# Steady state and settling time of a continuously fed alloy source

A well-mixed pool of $N$ atoms evaporates a binary alloy A–B while feed of A fraction $f$ arrives at $F$ atoms per second. For constant $N$ and constant relative volatility $Z$, the pool settles at the A fraction $x_*$ given by

$$\frac{x_*}{1-x_*}=\frac{f}{Z(1-f)},$$

where the vapour has the composition of the feed. Small deviations from $x_*$ decay as $e^{-t/\tau}$ with

$$\tau=\frac{N}{F}\,\frac{Z}{[f+Z(1-f)]^2}.$$

The derivation also gives the full transient, which covers a pool that starts far from $x_*$.

## Premises and notation

All fractions are atomic fractions unless a mass fraction is named.

1. The pool is well mixed: its surface has the same A fraction $x$ as its interior.
2. A and B leave as single atoms, and no evaporated atom returns.
3. The feed rate $F$ and feed fraction $f$ are constant, with $F>0$ and $0<f<1$. The feed melts and mixes in at once.
4. Evaporation is controlled so that $N$ stays constant.
5. The relative volatility $Z>0$, defined in step 1, is constant.

The vapour fraction $y$ is the share of A among the atoms leaving the pool at a given moment. Two abbreviations are used throughout:

$$D=f+Z(1-f),\qquad u=x-x_*.$$

Since $0<f<1$ and $Z>0$, $D$ is positive.

## Step 1: from pool composition to vapour composition

Let $p_i^\circ$ be the vapour pressure of pure component $i$ at the surface temperature $T$, $\gamma_i$ its activity coefficient in the melt, $\alpha_i$ its evaporation coefficient and $m_i$ its atomic mass. The equilibrium partial pressure over the melt is $\gamma_i x_i p_i^\circ$. With no return flux, the Hertz–Knudsen law gives the number of atoms leaving per area and time:

$$J_i=\frac{\alpha_i\gamma_i x_i p_i^\circ}{\sqrt{2\pi m_i k_BT}}\equiv \kappa_i x_i ,$$

where $k_B$ is the Boltzmann constant and $\kappa_i$ is the rate coefficient of component $i$. With $x_A=x$ and $x_B=1-x$, the ratio of the two fluxes is

$$\frac{J_A}{J_B}=Z\,\frac{x}{1-x},\qquad
Z=\frac{\kappa_A}{\kappa_B}=\frac{\alpha_A\gamma_A p_A^\circ}{\alpha_B\gamma_B p_B^\circ}\sqrt{\frac{m_B}{m_A}} .$$

This definition of $Z$ compares fluxes, so it includes the mass factor. Since $y=J_A/(J_A+J_B)$,

$$y(x)=\frac{Zx}{1-x+Zx}=\frac{Zx}{1+(Z-1)x}.$$

The denominator equals $(1-x)+Zx$, which is positive for $0\le x\le1$.

## Step 2: atom balances

Let $E$ be the total evaporation rate in atoms per second. The balance of all atoms is

$$\frac{dN}{dt}=F-E=0,$$

so premise 4 requires $E=F$. The pool holds $Nx$ atoms of A. It gains $fF$ and loses $yE=yF$ of them per second. With $N$ constant,

$$N\frac{dx}{dt}=F\,[\,f-y(x)\,].$$

The condition $E=F$ also constrains the control. If $S$ is the evaporating area, then

$$E=S\,[\kappa_Ax+\kappa_B(1-x)]=S\,\kappa_B\,[1+(Z-1)x].$$

At constant $\kappa_A$ and $\kappa_B$, the area must therefore vary as $1/[1+(Z-1)x]$ to hold $E=F$. This is one way to satisfy premises 4 and 5 together.

## Step 3: the steady state

Setting $dx/dt=0$ gives $y(x_*)=f$: vapour composition equals feed composition. In terms of ratios, step 1 reads $y/(1-y)=Zx/(1-x)$. Hence

$$Z\,\frac{x_*}{1-x_*}=\frac{f}{1-f}
\quad\Longrightarrow\quad
\frac{x_*}{1-x_*}=\frac{f}{Z(1-f)} .$$

Solving for the fraction gives

$$x_*=\frac{f}{f+Z(1-f)}=\frac fD .$$

For $Z>1$ we have $D-1=(Z-1)(1-f)>0$, so $x_*<f$. At the steady state the pool is leaner in the volatile component than the feed, and this lower concentration compensates the higher volatility.

## Step 4: small deviations

Differentiating $y(x)$ by the quotient rule gives

$$\frac{dy}{dx}=\frac{Z[1+(Z-1)x]-Zx(Z-1)}{[1+(Z-1)x]^2}=\frac{Z}{[1+(Z-1)x]^2}.$$

At the steady state the bracket is

$$1+(Z-1)\frac fD=\frac{D+(Z-1)f}{D}=\frac ZD,$$

because $D+(Z-1)f=f+Z-Zf+Zf-f=Z$. Therefore

$$\left.\frac{dy}{dx}\right|_{x_*}=Z\,\frac{D^2}{Z^2}=\frac{D^2}{Z}.$$

To first order in $u$, $y=f+(D^2/Z)\,u$. The balance of step 2 becomes

$$\frac{du}{dt}=-\frac FN\,\frac{D^2}{Z}\,u=-\frac u\tau,
\qquad
\tau=\frac{N}{F}\,\frac{Z}{D^2}.$$

Its solution is $u=u_0e^{-t/\tau}$, where $u_0$ is the deviation at $t=0$. The vapour deviation $y-f$ is proportional to $u$ at this order, so it decays with the same $\tau$.

### What the formula says

The ratio $N/F$ is the residence time: the time in which the feed supplies as many atoms as the pool holds. The factor $Z/D^2$ converts it into the settling time constant.

- For $Z=1$, $D=1$ and $\tau=N/F$.
- For $f\to0$, $D\to Z$ and $\tau\to N/(FZ)$. With $Z>1$, a trace of the volatile component settles faster than the residence time by the factor $Z$.
- For $f\to1$, $D\to1$ and $\tau\to NZ/F$. With $Z>1$, a trace of the less volatile component settles more slowly than the residence time by the factor $Z$.
- For $Z>1$, $D$ falls as $f$ rises, so $\tau$ rises with $f$. It equals $N/F$ when $D=\sqrt Z$, that is at $f=\sqrt Z/(1+\sqrt Z)$.

Exchanging the names A and B replaces $Z$ by $1/Z$ and $f$ by $1-f$. Then $D$ becomes $D/Z$, and $Z/D^2$ is unchanged, as it must be.

## Step 5: the full transient

A fresh pool made from the feed alloy starts at $x=f$, which need not be close to $x_*$. The balance can be integrated without linearising. First put $f-y$ over one denominator:

$$f-y=\frac{f+f(Z-1)x-Zx}{1+(Z-1)x}=\frac{f-Dx}{1+(Z-1)x}=-\frac{D\,u}{1+(Z-1)x}.$$

The second equality uses $Z-f(Z-1)=D$, the third $f=Dx_*$. Next write the denominator in terms of $u$, using the steady-state bracket $Z/D$ from step 4:

$$1+(Z-1)x=\frac ZD+(Z-1)u=\frac ZD\,(1+\beta u),\qquad \beta=\frac{(Z-1)D}{Z}.$$

The left side is positive, so $1+\beta u>0$ for every pool composition. The balance becomes

$$\frac{du}{dt}=-\frac1\tau\,\frac{u}{1+\beta u}.$$

This shows what "small" means in step 4: $|\beta u|\ll1$. It also shows that $u$ moves towards zero from either side, so the steady state is approached from every starting composition.

Separating the variables gives $(1/u+\beta)\,du=-dt/\tau$. Integrating from $u_0\ne0$ at $t=0$ gives

$$\boxed{\;\frac t\tau=\ln\frac{u_0}{u}+\beta\,(u_0-u)\;}$$

The logarithm is defined because $u$ keeps the sign of $u_0$. For $Z\neq1$ the relation can be solved for $u$. Rearranging and exponentiating,

$$\beta u\,e^{\beta u}=\beta u_0\,e^{\beta u_0}\,e^{-t/\tau}
\quad\Longrightarrow\quad
u(t)=\frac1\beta\,W\!\left(\beta u_0\,e^{\beta u_0-t/\tau}\right).$$

Here $W$ is the principal branch of the Lambert function, selected by $\beta u>-1$.

At late times the argument of $W$ tends to zero, where $W(z)/z\to1$. Thus $u$ approaches

$$u_0\,e^{\beta u_0}\,e^{-t/\tau}.$$

The decay constant is the $\tau$ of step 4, but the late curve is shifted by a time $\tau\beta u_0$ relative to $u_0e^{-t/\tau}$. For a pool charged with feed alloy,

$$u_0=f-\frac fD=\frac{f(1-f)(Z-1)}{D},\qquad
\beta u_0=\frac{f(1-f)(Z-1)^2}{Z}.$$

This shift is a delay for every $Z\ne1$, since $\beta u_0$ is then positive.

## Step 6: time until the vapour is within tolerance

Take $Z>1$ and a pool charged with feed alloy. The vapour starts richer in A than the feed, and $y$ falls towards $f$. Let the vapour count as settled once $y=(1+\varepsilon)f$, where $\varepsilon>0$ and this value lies below the initial $y$.

The expressions of step 5 combine to $y-f=D^2u/[Z(1+\beta u)]$. Setting this equal to $\varepsilon f$ and solving for $u$,

$$u_\varepsilon=\frac{Z\varepsilon f}{D\,[D-(Z-1)\varepsilon f]} .$$

The settling time follows from the boxed relation:

$$t_\varepsilon=\tau\left[\ln\frac{u_0}{u_\varepsilon}+\beta(u_0-u_\varepsilon)\right].$$

The excess of A delivered during the whole transient follows from the balance of step 2. Integrating $F(y-f)=-N\,dx/dt$ over time, with $x_0$ the initial pool fraction,

$$\int_0^\infty F\,(y-f)\,dt=N\,(x_0-x_*).$$

The excess equals the number of A atoms that the pool loses on its way to $x_*$. Since $E=F$, the vapour carries equally many B atoms too few.

## Numerical illustration: a Ti-6Al binary feed

Let A be aluminium and B titanium. The feed contains a mass fraction $w$ of 6 % aluminium. With atomic masses of 26.982 amu for Al and 47.867 amu for Ti, the atomic fraction is

$$f=\frac{w/m_{Al}}{w/m_{Al}+(1-w)/m_{Ti}},$$

which gives $f=$ 0.102. The relative volatility is an assumed model parameter, $Z=$ 20, so the results below belong to this model.

The pool is charged with 150 g of feed alloy and fed at 0.05 g/s. Dividing both by the mean atomic mass of the feed gives $N=$ 1.97 × 10²⁴ atoms and $F=$ 6.58 × 10²⁰ atoms/s. The mean mass cancels in the residence time, $N/F=$ 3000 s.

**Steady state.** With $D=$ 18.1, the pool settles at $x_*=$ 0.00563, while its vapour has the feed fraction $f$.

**Time constant.** The formula $\tau=(N/F)\,Z/D^2$ gives $\tau=$ 184 s, shorter than the residence time.

**Start-up.** The first vapour has an Al fraction of 0.694, against 0.102 in the feed. The nonlinearity parameter is $\beta u_0=$ 1.65. It exceeds 1, so the start lies outside the linear range. The late decay is delayed by $\tau\beta u_0=$ 303 s.

**Settling time.** For a relative tolerance $\varepsilon$ of 5 % on the vapour's Al fraction, $u_\varepsilon=$ 3.13 × 10⁻⁴. The formula of step 6 then gives $t_\varepsilon=$ 1350 s, or 7.37 time constants.

The full transient falls slowly at first and then runs parallel to the linearised decay, which it trails by 303 s. The curves show the deviation $u$ on a logarithmic scale for the pool charged with feed alloy, at fixed $f=$ 0.102, $Z=$ 20 and $N/F=$ 3000 s. The linearised decay reaches $u_\varepsilon$ after only 1050 s, while the full transient needs 1350 s.

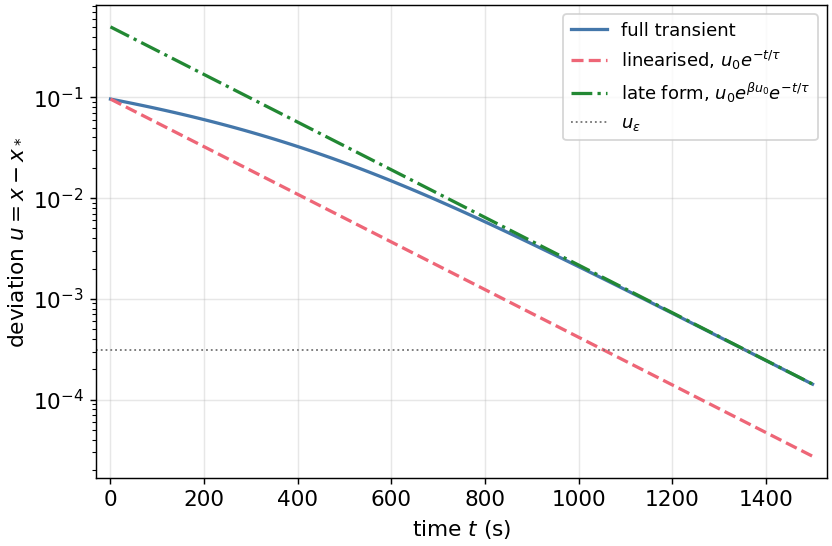

**Material and control.** Over the whole transient the vapour carries 8.50 g more aluminium than feed-composition vapour with the same number of atoms. Titanium atoms take the place of these aluminium atoms in the pool. At constant $N$ the pool mass therefore rises from 150 g to 157 g. If the rate coefficients are held constant, the evaporating area must grow by a factor of 2.65 between the start and the steady state.

**Dependence on the assumed volatility.** Differentiating $\ln\tau$ at fixed $N$, $F$ and $f$ gives

$$\frac{\partial\ln\tau}{\partial\ln Z}=1-\frac{2Z(1-f)}{D}=\frac{f-Z(1-f)}{D},$$

which is −0.989 here. Near the assumed $Z$, the time constant thus varies nearly as $1/Z$.